# Branching error from slowing fast reversible steps

**On the system.** A model precursor fragment sits on a model gate oxide surface and hops between two neighbouring sites. From site 1 it can leave by ligand exchange with a surface hydroxyl (exit 1, rate $e_1$). From site 2 it can leave by desorption (exit 2, rate $e_2$). The hop rates are $a$ for 1 → 2 and $b$ for 2 → 1. The two sites form a superbasin: a set of states joined by fast steps and left by slow ones. Both exits are final, and all four rates are positive constants.

**On the slowing.** A stochastic simulation replaces $a$ and $b$ by $a/s$ and $b/s$ and leaves $e_1$ and $e_2$ untouched. The original process has $s=1$, a slowed one has $s>1$, and $s\to0$ is the limit of infinitely fast hops. One common divisor keeps the ratio $a/b$, and with it the equilibrium between the sites.

**On the reference value.** With infinitely fast hops the site occupations stay in the ratio $b:a$, so the exit fluxes are in the ratio $be_1:ae_2$. The fast-equilibrium probability of exit 1 is therefore
$$P_0=\frac{be_1}{D},\qquad D=ae_2+be_1 .$$

**The result.** Let $P_s$ be the probability of exit 1 for a fragment that starts in site 1. Then
$$P_s-P_0=\frac{s\,a\,e_1e_2^2}{D\,(D+s\,e_1e_2)} .$$
The difference is positive, and its leading term for small $s$ is proportional to $s$.

## First derivation: counting round trips

**On what one visit decides.** During a visit to site 1, a hop at rate $a/s$ competes with an exit at rate $e_1$. For competing constant rates, the probability of each event is its rate divided by the sum of the rates. The visits to sites 1 and 2 thus end in a hop with probabilities
$$h_1=\frac{a/s}{a/s+e_1}=\frac{a}{a+se_1},\qquad h_2=\frac{b}{b+se_2}.$$

**On the sum over paths.** A fragment that starts in site 1 and leaves by exit 1 makes $n=0,1,2,\dots$ complete round trips 1 → 2 → 1 and then exits. Each round trip has probability $h_1h_2$, and the final exit has probability $1-h_1$. These paths exclude one another, so their probabilities add:
$$P_s=(1-h_1)\sum_{n=0}^{\infty}(h_1h_2)^n=\frac{1-h_1}{1-h_1h_2}.$$
The series converges because $h_1h_2<1$.

**On the form 0/0.** As $s\to0$, both $1-h_1$ and $1-h_1h_2$ vanish, so the limit can't be taken term by term. Written out, they are
$$1-h_1=\frac{se_1}{a+se_1},$$
$$1-h_1h_2=\frac{(a+se_1)(b+se_2)-ab}{(a+se_1)(b+se_2)}=\frac{s\,(D+s\,e_1e_2)}{(a+se_1)(b+se_2)} .$$
Each contains one factor $s$, which cancels in the quotient:
$$P_s=\frac{e_1\,(b+se_2)}{D+s\,e_1e_2}.$$
At $s\to0$ this gives $be_1/D$, in agreement with the reference value.

**On the subtraction.** Over the common denominator,
$$P_s-P_0=\frac{e_1\left[(b+se_2)D-b(D+s\,e_1e_2)\right]}{D(D+s\,e_1e_2)}
=\frac{s\,e_1e_2\,(D-be_1)}{D(D+s\,e_1e_2)} .$$
Since $D-be_1=ae_2$, the numerator is $s\,a\,e_1e_2^2$, which is the result.

## Second derivation: the unbalanced hop flux

**On the rate equations.** Let $p_1(t)$ and $p_2(t)$ be the probabilities that the fragment is still in the superbasin and in site 1 or 2. They obey
$$\dot p_1=-\left(\frac as+e_1\right)p_1+\frac bs\,p_2,\qquad
\dot p_2=\frac as\,p_1-\left(\frac bs+e_2\right)p_2,$$
with $p_1(0)=1$ and $p_2(0)=0$.

**On why the time integrals exist.** Adding the equations gives $\dot p_1+\dot p_2=-e_1p_1-e_2p_2\le-e_{\min}(p_1+p_2)$, where $e_{\min}$ is the smaller exit rate. Hence $p_1+p_2\le e^{-e_{\min}t}$. The occupations vanish at long times, and the mean residence times
$$\tau_1=\int_0^\infty p_1\,dt,\qquad \tau_2=\int_0^\infty p_2\,dt$$
are finite.

**On two balances.** The probability of exit 1 is its flux integrated over time, $P_s=e_1\tau_1$. Integrating the summed rate equation from zero to infinity gives
$$e_1\tau_1+e_2\tau_2=1,$$
which says that the fragment leaves by one exit or the other. Integrating the equation for $p_2$, whose initial and final values are both zero, gives
$$a\tau_1-b\tau_2=s\,e_2\tau_2 .$$
The left side is $s$ times the net number of hops from site 1 to site 2. Equilibrium would make it zero. It differs from zero because each desorption from site 2 requires one more hop into that site than out of it.

**On getting the difference directly.** Multiply $P_0$ by $1=e_1\tau_1+e_2\tau_2$ and subtract it from $P_s=e_1\tau_1$:
$$P_s-P_0=\frac{e_1}{D}\left[(D-be_1)\tau_1-be_2\tau_2\right]=\frac{e_1e_2}{D}\,(a\tau_1-b\tau_2)=\frac{s\,e_1e_2^2}{D}\,\tau_2 .$$
The difference is thus $s\,e_1e_2/D$ times the mean net number of hops from site 1 to site 2.

**On the remaining time.** Multiply the first balance by $a$ and insert $a\tau_1=(b+se_2)\tau_2$:
$$a=\left[e_1(b+se_2)+ae_2\right]\tau_2=(D+s\,e_1e_2)\,\tau_2 .$$
So $\tau_2=a/(D+s\,e_1e_2)$, and substitution gives the result again.

## What each route assumes

**Shared premises.** Both routes take two sites, final exits, a start in site 1 and one divisor $s$ for both hops. With different divisors $s_a$ and $s_b$, the fast-hop value itself would become $be_1/(be_1+ae_2s_b/s_a)$, an error that remains however fast the hops are.

**The round-trip route** assumes that each visit ends in a hop with probability $h_1$ or $h_2$, independently of earlier visits. The lengths of the visits don't enter. The result therefore holds for any distribution of finite visit lengths that leaves these probabilities and their independence intact.

**The flux route** assumes linear rate equations with constant coefficients, and so exponentially distributed visit lengths. It doesn't enumerate paths. In return for the stronger premise it gives the residence times, and from them the mean escape time.

## Comments on reading the formula

**On "first order in $s$".** Divide each hop rate by the exit rate of the same site and set
$$r_1=\frac a{e_1},\qquad r_2=\frac b{e_2},\qquad N=r_1+r_2=\frac{D}{e_1e_2}.$$
The result becomes
$$P_s=\frac{r_2+s}{N+s},\qquad P_s-P_0=\frac{r_1}{N}\,\frac{s}{N+s}.$$
The linear estimate is $r_1s/N^2$. It exceeds the full difference by the factor $1+s/N$, so first order means $s\ll N$. For $s\to\infty$ the difference saturates at $r_1/N$ and $P_s\to1$: the fragment leaves from the site where it started.

**On which rates must be well separated.** Since $r_1<N$, the difference is smaller than $s/N$. It is therefore sufficient that the sum $r_1+r_2$ be large compared with $s$. The two ratios needn't both be large.

**On the two meanings of "error".** The formula measures the distance from infinitely fast hops. The original process has finite hop rates and lies at $P_1$, not at $P_0$. The error caused by the slowing is
$$P_s-P_1=\frac{(s-1)\,a\,e_1e_2^2}{(D+s\,e_1e_2)(D+e_1e_2)},$$
which vanishes at $s=1$, as it must.

**On the starting site.** From site 2 the fragment must first hop to site 1, so its probability of exit 1 is $h_2P_s=be_1/(D+s\,e_1e_2)$. This lies below $P_0$ by $s\,b\,e_1^2e_2/[D(D+s\,e_1e_2)]$. If the start is in site 1 with probability $p$, the mean difference is
$$\frac{s\,e_1e_2\left[p\,ae_2-(1-p)\,be_1\right]}{D(D+s\,e_1e_2)} .$$
It vanishes at $p=be_1/D=P_0$. An equilibrium start has $p=b/(a+b)$, which makes the bracket $ab(e_2-e_1)/(a+b)$. Equilibrated entry thus removes the error when the exit rates are equal, but not when they differ.

**On the escape time as a check.** The flux route gives the mean escape time from site 1,
$$\tau_1+\tau_2=\frac{a+b+se_2}{D+s\,e_1e_2}.$$
It differs from its fast-hop value $(a+b)/D$ by
$$\frac{s\,a\,e_2(e_2-e_1)}{D(D+s\,e_1e_2)} .$$
For $e_1=e_2$ the mean escape time is independent of $s$, while the branching difference stays positive. A correct mean escape time is therefore no proof of correct branching.

**On what the slowing buys.** Starting in site 1, the first hop occurs with probability $h_1$, the second with $h_1h_2$, the third with $h_1^2h_2$, and so on. The mean number of hops before escape is
$$H=\frac{h_1(1+h_2)}{1-h_1h_2}=\frac{r_1(2r_2+s)}{s(N+s)} .$$
For $s\to0$ it grows as $2r_1r_2/(Ns)$, while $P_s-P_0$ falls as $r_1s/N^2$. To leading order their product doesn't depend on $s$: the factor that reduces the hops increases the difference.

## A worked case

**On the inputs.** The model takes assumed hop rates $a$ = 10⁷ $\mathrm{s^{-1}}$ and $b$ = 3 × 10⁷ $\mathrm{s^{-1}}$, and assumed exit rates $e_1$ = 10⁴ $\mathrm{s^{-1}}$ and $e_2$ = 2 × 10⁴ $\mathrm{s^{-1}}$. Then $r_1$ = 1000, $r_2$ = 1500 and $N$ = 2500, and the fast-equilibrium probability of ligand exchange is $P_0$ = 0.600. All numbers below belong to this model.

| $s$ | $P_s$ | $P_s-P_0$ | linear estimate | mean hops $H$ |
|---|---|---|---|---|
| 1 | 0.600 | 1.60 × 10⁻⁴ | 1.60 × 10⁻⁴ | 1200 |
| 10 | 0.602 | 0.00159 | 0.00160 | 120 |
| 100 | 0.615 | 0.0154 | 0.0160 | 11.9 |
| 1000 | 0.714 | 0.114 | 0.160 | 1.14 |

**On choosing $s$ from a tolerance.** Let the slowing be allowed to shift the probability by $\delta$ from the original process, so that $P_s-P_1=\delta$ at the largest permitted $s$. With $\delta'=\delta+(P_1-P_0)$, the condition $P_s-P_0=\delta'$ gives
$$s_{\max}=\frac{N\delta'}{r_1/N-\delta'},\qquad \delta'<\frac{r_1}{N}.$$
For $\delta$ = 0.01 the model permits $s_{\max}$ = 65.2. If $\delta'\ge r_1/N$, every finite $s$ meets the tolerance, because the difference stays below its saturation value.

How far can the linear estimate be trusted as the slowing increases? The full difference $P_s-P_0$ and the estimate $r_1s/N^2$ are plotted against $s$ for a start in site 1, with $r_1$ = 1000 and $r_2$ = 1500 held fixed. The curves coincide for $s\ll N$ and separate as $s$ approaches $N$ = 2500, where the estimate crosses the saturation value $r_1/N$ = 0.400 while the full difference has reached only half of it.

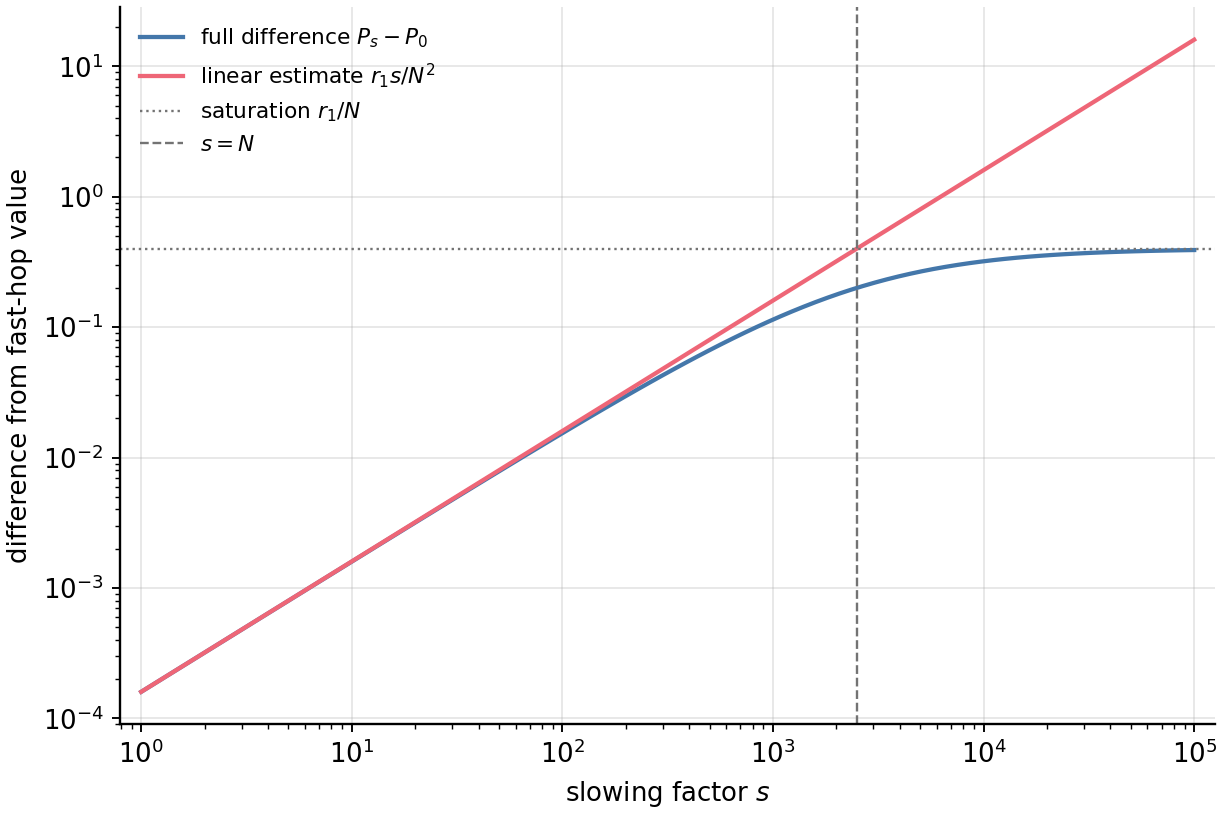

**On seeing the error in a simulation.** In $M$ independent escapes from site 1, the fraction that leaves by exit 1 has standard deviation $\sqrt{P_s(1-P_s)/M}$. This equals the systematic shift $P_s-P_1$ at
$$M=\frac{P_s(1-P_s)}{(P_s-P_1)^2}.$$
For $s$ = 100 the value is $M$ = 1020. With more escapes than this, the systematic shift exceeds the standard deviation. Further sampling reduces the scatter around $P_s$ and leaves the shift from $P_1$ unchanged.